**In-line and square four-point probes on an anisotropic sheet**

A sheet whose resistance depends on direction has two principal sheet resistances, Rx and Ry. With R = √(Rx Ry), four point contacts read

- in-line, equal spacing, any angle: L = (ln 2/π) R
- square, current along an x-directed side: Qx = (R/2π) ln(1 + Rx/Ry)
- square, current along a y-directed side: Qy = (R/2π) ln(1 + Ry/Rx)

The in-line probe yields the product Rx Ry, and one square reading then yields the ratio. The derivation follows, then the inversion, the effect of turning the square, and an illustration for metal chains on vicinal silicon.

**1. Premises and conventions**

1. The sheet is flat, homogeneous and unbounded, and all current flows within it.
2. Conduction is ohmic, with principal axes along x and y. With K the sheet current density (current per length) and E the in-plane field, Ex = Rx Kx and Ey = Ry Ky, where Rx and Ry are positive constants.
3. The state is steady, so E = −∇V.
4. The contacts are points. Current I enters at contact A and leaves at contact B. The voltage contacts P and N draw no current.
5. The current density tends to zero far from the contacts.

A reading is M = (V_P − V_N)/I. In the in-line probe the order along the line is A, P, N, B. In the square, P is the corner joined to A by a side, and N is the corner joined to B by a side. The spacing of neighbouring contacts, or the side of the square, is s.

**2. Equation for the potential**

Ohm's law gives Kx = −(1/Rx) ∂V/∂x and Ky = −(1/Ry) ∂V/∂y. Charge conservation requires the divergence of K to equal the injected current per area:

−(1/Rx) ∂²V/∂x² − (1/Ry) ∂²V/∂y² = I [δ(r − r_A) − δ(r − r_B)]   (1)

Here δ is the two-dimensional delta function and r = (x, y).

**3. Stretching the plane**

Define new coordinates

X = x √(Rx/R),  Y = y √(Ry/R),  R = √(Rx Ry).

By the chain rule, ∂²/∂x² = (Rx/R) ∂²/∂X² and ∂²/∂y² = (Ry/R) ∂²/∂Y². Both second-derivative terms in (1) therefore acquire the same coefficient, 1/R.

The area element changes by the factor √(Rx/R) √(Ry/R) = √(Rx Ry)/R = 1. The stretch preserves area, so each delta function keeps its unit weight. Equation (1) becomes

−(1/R)(∂²V/∂X² + ∂²V/∂Y²) = I [δ at A − δ at B]   (2)

This is the equation of an isotropic sheet with sheet resistance R. The anisotropy now sits in the positions of the contacts.

**4. Potential of the contacts**

Take the source term of contact A alone and look for a solution that depends on the stretched distance ρ from A. Integrate (2) over a disc of radius ρ and apply the divergence theorem:

−(1/R)(dV/dρ) 2πρ = I, hence V = −(I R/2π) ln ρ + constant.

For a displacement w = (wx, wy) in the original plane, the squared stretched length is ρ² = g(w)/R, with

g(w) = Rx wx² + Ry wy².

Since ln ρ = ½ ln ρ², and the factor 1/R inside the logarithm contributes a constant, the potential of A is −(I R/4π) ln g(r − r_A) + constant. Contact B contributes the same form with opposite sign. Equation (1) is linear, so the contributions add:

V(r) = −(I R/4π) [ln g(r − r_A) − ln g(r − r_B)] + constant   (3)

This potential is unique up to its constant. The difference of two solutions has no source, so it satisfies Laplace's equation throughout the stretched plane. Its first derivatives also satisfy Laplace's equation, and they tend to zero at infinity by premise 5. They are therefore bounded, and Liouville's theorem makes them constant. A constant that tends to zero is zero, so the difference itself is constant. The gradient of (3) falls to zero far away, as premise 5 demands.

Write g(AP) for g evaluated on the displacement from A to P, and likewise for the other pairs. Evaluating (3) at P and N and subtracting gives

M = (R/4π) ln { g(AN) g(BP) / [g(AP) g(BN)] }   (4)

The constant has cancelled. Multiplying all displacements by one factor leaves the fraction unchanged, so each probe shape gives a reading independent of s.

**5. The in-line probe**

Let the line make an angle θ with x. A displacement of length d along it is d(cos θ, sin θ), so

g = d² (Rx cos² θ + Ry sin² θ).

The bracket is common to all displacements between contacts on this line. It appears twice in the numerator of (4) and twice in the denominator, and cancels. What remains are the lengths AP = BN = s and AN = BP = 2s:

L = (R/4π) ln[(2s)² (2s)² / (s² s²)] = (R/4π) ln 16.

Since ln 16 = 4 ln 2,

**L = (ln 2/π) √(Rx Ry), at every θ.**   (5)

Turning the in-line probe therefore gives no information on the ratio Rx/Ry.

**6. The square probe**

Put the current contacts on an x-directed side: A = (0, 0) and B = (s, 0). The voltage contacts are P = (0, s) and N = (s, s).

- AP and BN are sides along y, so g(AP) = g(BN) = Ry s².
- AN and BP are diagonals, so g(AN) = g(BP) = (Rx + Ry) s².

Equation (4) gives

Qx = (R/4π) ln[(Rx + Ry)²/Ry²],

and taking the square out of the logarithm,

**Qx = (√(Rx Ry)/2π) ln(1 + Rx/Ry).**   (6)

For current along a y-directed side, the axes exchange roles:

**Qy = (√(Rx Ry)/2π) ln(1 + Ry/Rx).**   (7)

For Rx = Ry both reduce to (ln 2/2π) R, half the in-line reading. Subtracting (6) from (7) gives

Qy − Qx = (R/2π) ln(Ry/Rx),

because (1 + Ry/Rx)/(1 + Rx/Ry) = Ry/Rx. The larger square reading thus belongs to current along the axis of larger sheet resistance.

**7. The square result without stretching**

Equation (6) also follows from a Fourier transform along x, which keeps the original coordinates. Write V(x, y) = ∫ (dk/2π) v(k, y) exp(ikx), with k running from −∞ to ∞. For the contacts of section 6, equation (1) becomes

(k²/Rx) v − (1/Ry) d²v/dy² = I [1 − exp(−iks)] δ(y).

Away from y = 0 the solution that decays on both sides is v = a exp(−κ|y|), with κ = |k| √(Ry/Rx). Integrating across y = 0 gives 2κa/Ry = I [1 − exp(−iks)]. Since Ry/(2κ) = R/(2|k|),

v(k, y) = I [1 − exp(−iks)] (R/2|k|) exp(−κ|y|).

The voltage between (0, s) and (s, s) brings in the further factor 1 − exp(iks). The product of the two brackets is 2(1 − cos ks), which is even in k. With u = |k|s and b = √(Ry/Rx),

Qx = (R/π) J(b),  J(b) = ∫₀^∞ (1 − cos u) exp(−bu) du/u.

Differentiating under the integral removes the 1/u:

dJ/db = −∫₀^∞ (1 − cos u) exp(−bu) du = −1/b + b/(b² + 1).

J tends to zero as b → ∞, so integration gives J = ½ ln(1 + 1/b²). With 1/b² = Rx/Ry this reproduces (6).

**8. From readings to sheet resistances**

Equation (5) gives R = πL/ln 2. Inserting this in (7) gives

Qy/L = ln(1 + Ry/Rx)/(2 ln 2), and therefore

**Ry/Rx = 4^(Qy/L) − 1.**   (8)

In the same way, Rx/Ry = 4^(Qx/L) − 1. With r = Ry/Rx, the two principal values are

Ry = R √r,  Rx = R/√r.   (9)

Their product is R² and their ratio is r, as required.

*Consistency of three readings.* From (6) and (7),

exp(−2πQx/R) = Ry/(Rx + Ry) and exp(−2πQy/R) = Rx/(Rx + Ry).

Adding them gives

exp(−2πQx/R) + exp(−2πQy/R) = 1,   (10)

or, in terms of the in-line reading, 4^(−Qx/L) + 4^(−Qy/L) = 1. The third reading therefore tests the first two. Equation (10) also determines R from the two square readings: for positive Qx and Qy, its left side rises steadily from 0 to 2 as R goes from 0 to ∞, and so equals 1 at a single R.

*Which square reading to use.* Let a small error δ enter the quotient Qy/L. Differentiating (8) gives

change of ln r = (1 + 1/r) ln 4 · δ.

If instead the ratio is found from Qx/L, the same error δ gives a change of magnitude (1 + r) ln 4 · δ. The second factor is r times the first. For r > 1, current along y therefore gives the ratio with the smaller error at equal δ.

**9. A square turned against the axes**

Let the side carrying the current contacts point along e = (cos θ, sin θ), and let f = (−sin θ, cos θ). The contacts are A = 0, B = se, P = sf and N = s(e + f).

The displacements AP and BN both equal sf, so

g(AP) = g(BN) = s² (Rx sin² θ + Ry cos² θ).

For the diagonals, expand the squares:

g(e ± f) = Rx (cos θ ∓ sin θ)² + Ry (sin θ ± cos θ)² = Rx + Ry ± (Ry − Rx) sin 2θ.

AN is the diagonal s(e + f). BP is s(f − e), and g does not change when its argument changes sign. Equation (4) then yields

Q(θ) = (R/4π) ln { [(Rx + Ry)² − (Rx − Ry)² sin² 2θ] / (Rx sin² θ + Ry cos² θ)² }   (11)

At θ = 0 this is (6), and at θ = π/2 it is (7). At θ = π/4 the numerator is 4 Rx Ry and the denominator is (Rx + Ry)²/4, so

Q(π/4) = (R/4π) ln[16 Rx Ry/(Rx + Ry)²].   (12)

The same value follows at θ = 3π/4, so exchanging the current side for a perpendicular one shows no difference in this orientation.

The logarithm in (12) is negative when (Rx + Ry)² > 16 Rx Ry. Dividing by Rx² turns this condition into r² − 14r + 1 > 0. For r > 1 it means

r > 7 + 4√3 = 13.9.

Beyond this ratio, P lies at a lower potential than N although P is the neighbour of the current source. A negative reading in this orientation is then a consequence of ohmic anisotropy.

The square reading divided by the in-line reading, Q/L, is plotted against r = Ry/Rx for current along x, along y and at π/4 between them. All three curves start at 1/2 for the isotropic sheet. As r grows, Qy/L rises and Qx/L falls towards zero, while the reading of the turned square changes sign at r = 13.9.

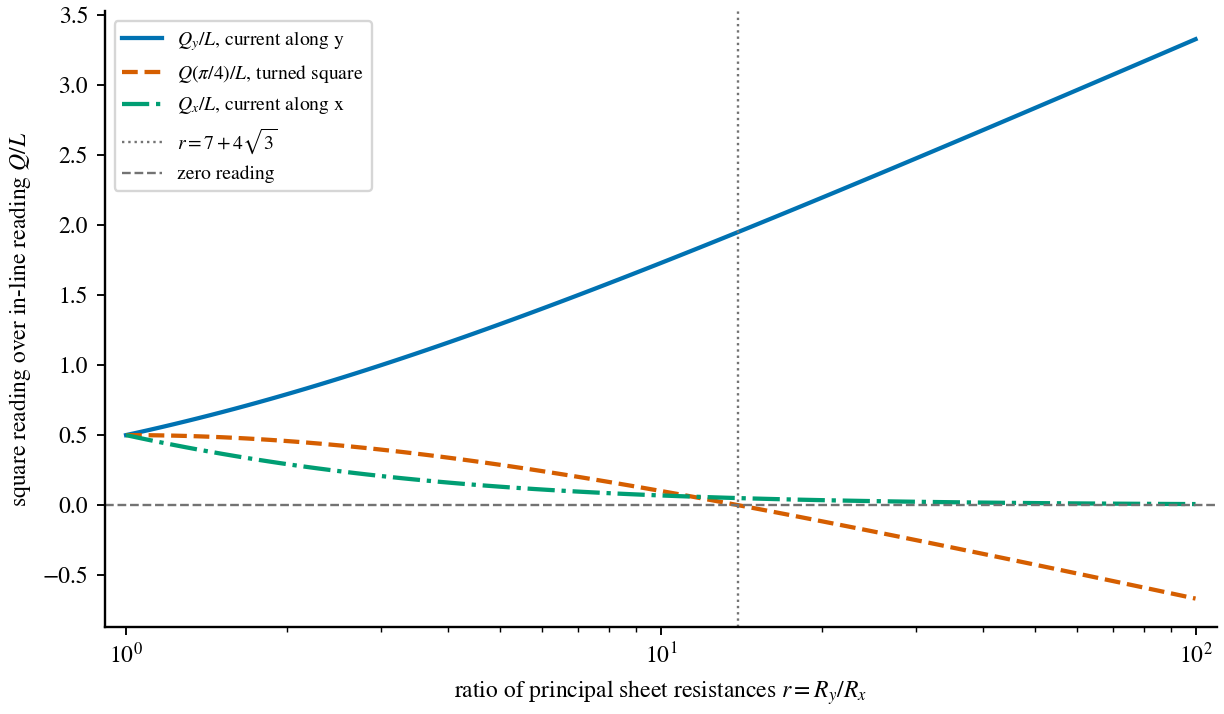

**10. Illustration: metal chains on vicinal silicon**

Take a model of a vicinal silicon surface carrying parallel conducting metal chains. Let x run along the chains and y across them. The chain layer is treated as the homogeneous sheet of section 1, and the silicon below it is assumed to carry no current. The following readings are made up for the exercise:

- in-line probe: L = 400 Ω
- square probe, current across the chains: Qy = 800 Ω

Step 1. Equation (5) gives the geometric mean, R = πL/ln 2 = 1810 Ω per square.

Step 2. Equation (8) gives the ratio, r = Ry/Rx = 4^(Qy/L) − 1 = 15.

Step 3. Equation (9) gives the principal sheet resistances:

- along the chains: Rx = 468 Ω per square
- across the chains: Ry = 7020 Ω per square

Step 4. Equation (6) predicts the reading with current along the chains, Qx = 18.6 Ω. Together with L and Qy it satisfies the consistency relation (10).

Step 5. An error δ in Qy/L changes ln r by 1.48 δ. The same error in Qx/L changes it by 22.2 δ in magnitude. Current across the chains is therefore the better choice for finding the ratio at equal δ.

Step 6. The ratio exceeds 7 + 4√3, so a square turned by π/4 gives a negative reading. Equation (12) puts it at −9.31 Ω.